\section*{Image potential between two electrodes}

\subsection*{Statement}

Two parallel metal planes at $x=0$ and $x=d$ are held at zero potential, and the gap between them has uniform permittivity $\varepsilon$ (SI units). An electron of charge $-e$, with $e>0$, is at a distance $x$ from the first plane, $0<x<d$. Its energy is counted from that of the same charge at rest in an unbounded medium of permittivity $\varepsilon$. With $z=x/d$, the digamma function $\psi$ and Euler's constant $\gamma$, the charges induced on both planes give it the energy
\begin{equation}
U(x)=\frac{e^{2}}{16\pi\varepsilon d}\left[\psi(z)+\psi(1-z)+2\gamma\right].
\label{eq:main}
\end{equation}
This energy is negative, symmetric about the midpoint and highest there:
\begin{equation}
U(d/2)=-\frac{e^{2}\ln 2}{4\pi\varepsilon d}.
\label{eq:mid}
\end{equation}
Near the first plane it approaches the energy for a single plane, $-e^{2}/(16\pi\varepsilon x)$.

The Simmons form replaces the digamma functions by a rational function,
\begin{equation}
U_{S}(x)=-c\,\lambda\,\frac{d^{2}}{x(d-x)},\qquad
\lambda=\frac{e^{2}\ln 2}{16\pi\varepsilon d},
\label{eq:simmons}
\end{equation}
with $c=$ 1.15. The ratio $U_{S}/U$ depends on $z$ alone. It rises steadily from $c\ln 2$ at an electrode to $c$ at the midpoint. The form is therefore too shallow by up to 20\% near the electrodes and too deep by 15\% at the midpoint. It equals $U$ at $z=$ 0.225 and at the mirror point $1-z$.

The energy in units of $e^{2}/(16\pi\varepsilon d)$ is plotted against $z$ for the two planes, for the Simmons form with $c=$ 1.15 and for the first plane alone. The Simmons curve lies below $U$ between the two marked crossings and above it outside them. The single-plane curve joins $U$ near the first plane but keeps rising beyond the midpoint, where $U$ turns down again.

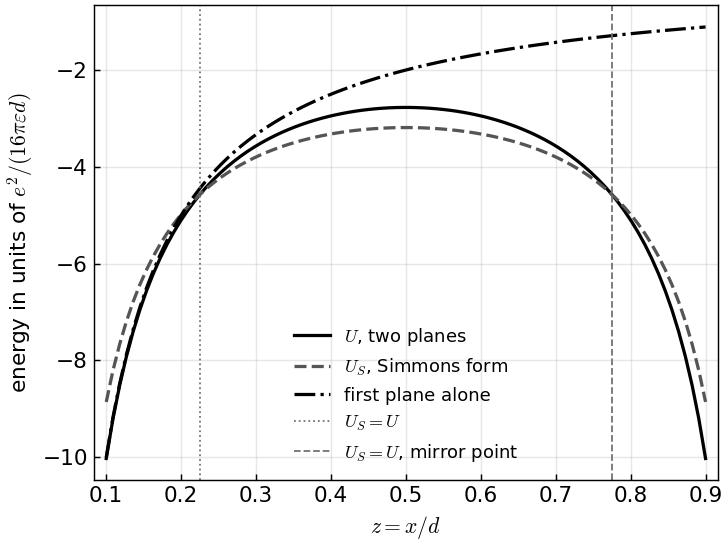

\paragraph{Vacuum gap between gold electrodes.}
Let both faces be Au(111), with the work function $W=$ 5.33 eV (value compiled by Patra, 2017, temperature not stated), and set $\varepsilon=\varepsilon_{0}$. At zero bias the barrier model is
\begin{equation}
V(x)=W+U(x),
\label{eq:barrier}
\end{equation}
measured from the common Fermi level. The barrier width at the Fermi level is the distance between the two zeros of $V$. The last column uses $U_{S}$ in place of $U$.

\begin{center}
\begin{tabular}{ccccc}
$d$ (nm) & $|U(d/2)|$ (eV) & $V(d/2)$ (eV) & width (nm) & width, $U_{S}$ (nm)\\
\hline
0.5 & 2.00 & 3.33 & 0.364 & 0.377\\
0.75 & 1.33 & 4.00 & 0.615 & 0.633\\
1 & 0.998 & 4.33 & 0.865 & 0.886
\end{tabular}
\end{center}

In this model the image energy lowers the top of the barrier in inverse proportion to the gap, and it also narrows the barrier.

\subsection*{Energy and induced potential}

Both derivations find the induced potential $\phi_{\mathrm{ind}}$ at the position of the charge. This is the total potential minus the Coulomb potential of the charge itself. Hold a charge at $x$ and raise it from zero to $q$. The induced potential is proportional to the charge present, and charge flowing onto planes at zero potential requires no work. The energy due to the planes is therefore
\begin{equation}
U=\int_{0}^{q}\frac{q'}{q}\,\phi_{\mathrm{ind}}\,dq'=\frac{1}{2}\,q\,\phi_{\mathrm{ind}} .
\label{eq:half}
\end{equation}
It depends on $q^{2}$, so $q=-e$ gives $q^{2}=e^{2}$.

\subsection*{First derivation: summing the images}

Place charges $+q$ at $2nd+x$ and $-q$ at $2nd-x$ for every integer $n$, all on the line through the charge normal to the planes. The member $+q$ with $n=0$ is the real charge, and all others lie outside the gap. Let $R_{n}^{+}$ and $R_{n}^{-}$ be their distances from a field point in the gap. The trial potential is
\begin{equation}
\phi=\frac{q}{4\pi\varepsilon}\lim_{N\to\infty}\sum_{n=-N}^{N}
\left(\frac{1}{R_{n}^{+}}-\frac{1}{R_{n}^{-}}\right).
\label{eq:images}
\end{equation}

The two charges of a pair are $2x$ apart, so each bracket is at most $2x/(R_{n}^{+}R_{n}^{-})$ in magnitude. This does not exceed $x\,[(R_{n}^{+})^{-2}+(R_{n}^{-})^{-2}]$. The sum therefore converges, and it tends to zero at large lateral distance.

On the plane at $0$, reflection gives $R_{n}^{+}=R_{-n}^{-}$, and the terms cancel for each $N$. On the plane at $d$, reflection gives $R_{n}^{+}=R_{1-n}^{-}$. Two end terms remain, and they vanish as $N\to\infty$. The trial potential thus has the required source and boundary values. The difference between two such solutions would be harmonic, zero on both planes and zero at lateral infinity, so it vanishes by the maximum principle. Equation~\eqref{eq:images} is the potential in the gap.

At the real charge, omit its own term. The images $+q$ are at distances $2|n|d$, and the images $-q$ are at distances $|2nd-2x|$. Hence
\begin{equation}
\phi_{\mathrm{ind}}=\frac{q}{4\pi\varepsilon}\left[-\frac{1}{2x}
+\sum_{n=1}^{\infty}\left(\frac{1}{nd}-\frac{1}{2(nd-x)}-\frac{1}{2(nd+x)}\right)\right].
\label{eq:phiind}
\end{equation}
Equation~\eqref{eq:half} turns this into
\begin{equation}
U=\frac{e^{2}}{16\pi\varepsilon d}\left[-\frac{1}{z}
+\sum_{n=1}^{\infty}\left(\frac{2}{n}-\frac{1}{n-z}-\frac{1}{n+z}\right)\right].
\label{eq:series}
\end{equation}
The series of the digamma function is
\begin{equation}
\psi(1+w)=-\gamma+\sum_{n=1}^{\infty}\left(\frac{1}{n}-\frac{1}{n+w}\right),
\qquad w>-1 .
\label{eq:psiseries}
\end{equation}
Use it with $w=-z$ for $\psi(1-z)$, and with $w=z$ together with $\psi(z)=\psi(1+z)-1/z$ for $\psi(z)$. Adding the two series and $2\gamma$ gives the bracket of \eqref{eq:series}, which proves \eqref{eq:main}.

The force on the charge checks the factor $1/2$ in \eqref{eq:half}. The images $+q$ repel the charge equally from both sides, and their forces cancel. Coulomb's law for the images $-q$ gives
\begin{equation}
F=\frac{e^{2}}{4\pi\varepsilon}\left[-\frac{1}{(2x)^{2}}
+\sum_{n=1}^{\infty}\left(\frac{1}{(2nd-2x)^{2}}-\frac{1}{(2nd+2x)^{2}}\right)\right],
\label{eq:force}
\end{equation}
and differentiating \eqref{eq:series} term by term shows that $F=-dU/dx$.

At the midpoint the images lie at distances $d,2d,3d,\dots$ on each side with alternating signs. Their potential is $(2q/4\pi\varepsilon d)\sum_{n\ge1}(-1)^{n}/n=-2q\ln2/(4\pi\varepsilon d)$, and \eqref{eq:half} gives \eqref{eq:mid}.

\subsection*{Second derivation: lateral Fourier modes}

This route introduces no image charges. Let $X$ be the normal coordinate of the field point and $\boldsymbol{\rho}$ its lateral displacement from the charge. Write the potential as
\begin{equation}
\phi(\boldsymbol{\rho},X)=\frac{q}{\varepsilon}\int\frac{d^{2}k}{(2\pi)^{2}}\,
e^{i\mathbf{k}\cdot\boldsymbol{\rho}}\,g_{k}(X,x).
\label{eq:fourier}
\end{equation}
Poisson's equation requires
\begin{equation}
\left(-\frac{\partial^{2}}{\partial X^{2}}+k^{2}\right)g_{k}(X,x)=\delta(X-x),
\qquad g_{k}(0,x)=g_{k}(d,x)=0 .
\label{eq:ode}
\end{equation}
The solution is proportional to $\sinh kX$ below the source and to $\sinh k(d-X)$ above it. It is continuous at $X=x$, and its slope falls by 1 there. These conditions give
\begin{equation}
g_{k}(X,x)=\frac{\sinh(kX_{<})\,\sinh\!\left(k(d-X_{>})\right)}{k\sinh kd},
\label{eq:green}
\end{equation}
where $X_{<}$ and $X_{>}$ are the smaller and the larger of $X$ and $x$.

Without electrodes the corresponding mode function is $e^{-k|X-x|}/(2k)$. Subtract it and set $X=x$ and $\boldsymbol{\rho}=0$. The angular integral gives $2\pi$, and \eqref{eq:half} then yields
\begin{equation}
U=\frac{e^{2}}{4\pi\varepsilon}\int_{0}^{\infty}dk
\left[\frac{\sinh(kx)\,\sinh\!\left(k(d-x)\right)}{\sinh kd}-\frac{1}{2}\right].
\label{eq:kint}
\end{equation}
In exponentials the bracket reads
\begin{equation}
\frac{2e^{-2kd}-e^{-2kx}-e^{-2k(d-x)}}{2\left(1-e^{-2kd}\right)} .
\label{eq:expo}
\end{equation}
It is finite at $k\to0$ and decays exponentially at large $k$, so the integral converges. With $t=2kd$,
\begin{equation}
U=\frac{e^{2}}{16\pi\varepsilon d}\int_{0}^{\infty}
\frac{2e^{-t}-e^{-zt}-e^{-(1-z)t}}{1-e^{-t}}\,dt .
\label{eq:tint}
\end{equation}
Gauss's integral for the digamma function states that, for $w>0$,
\begin{equation}
\psi(w)+\gamma=\int_{0}^{\infty}\frac{e^{-t}-e^{-wt}}{1-e^{-t}}\,dt .
\label{eq:gauss}
\end{equation}
Both $z$ and $1-z$ are positive. Adding \eqref{eq:gauss} for $w=z$ and $w=1-z$ gives the integral in \eqref{eq:tint}, which proves \eqref{eq:main} again.

At the midpoint set $s=e^{-t/2}$. The integral in \eqref{eq:tint} becomes $-4\int_{0}^{1}ds/(1+s)=-4\ln2$, in agreement with \eqref{eq:mid}.

\subsection*{Proof of the bounds on the Simmons form}

Let $S=-[\psi(z)+\psi(1-z)+2\gamma]$ and $p=z(1-z)$, so that $0<p\le1/4$. In \eqref{eq:series}, pair the term $1/(n+z)$ with $1/(n+1-z)$:
\begin{equation}
\frac{1}{n+z}+\frac{1}{n+1-z}=\frac{2n+1}{n(n+1)+p}.
\label{eq:pair}
\end{equation}
Apply the same pairing to the subtracted terms $1/n$ and $1/(n+1)$. The unpaired end terms of the partial sums vanish in the limit, and the result is
\begin{equation}
pS=1-p-p^{2}\sum_{n=1}^{\infty}\frac{2n+1}{n(n+1)\left[n(n+1)+p\right]} .
\label{eq:ps}
\end{equation}
Each $p^{2}/[n(n+1)+p]$ increases with $p$, so $pS$ decreases steadily. It starts from 1 at $p\to0$, which is the single-plane limit, and ends at $\ln2$ for $p=1/4$, where $S=4\ln2$. Thus $S$ is positive and decreases as $p$ grows, so $U$ is negative and highest at the midpoint.

From \eqref{eq:main} and \eqref{eq:simmons},
\begin{equation}
\frac{U_{S}}{U}=\frac{c\ln2}{pS},
\label{eq:ratio}
\end{equation}
which has the stated limits and rises steadily between them.

For the three gold gaps, the zeros of $V$ lie closer to the electrodes than the points where $U_{S}=U$. There $U_{S}$ is the shallower potential, so it gives the wider barrier, as the table shows.

\subsection*{What each route assumes}

\textbf{Both routes} assume classical electrostatics, a charge held at rest, a linear, isotropic and uniform medium in the gap, and electrodes that are sharp, parallel, unbounded equipotential planes at zero potential. Both use the charging argument \eqref{eq:half}.

\textbf{The image route} further uses reflection symmetry about each plane, the paired order of summation in \eqref{eq:images}, the maximum principle with a potential that vanishes at lateral infinity, and the digamma series \eqref{eq:psiseries}.

\textbf{The Fourier route} further uses translation symmetry along the planes, a potential that has a lateral Fourier representation, and Gauss's integral \eqref{eq:gauss}.

\textbf{The gold barrier} adds the premises of \eqref{eq:barrier}: equal work functions on both faces, zero bias, and an image energy that keeps its classical form up to the planes.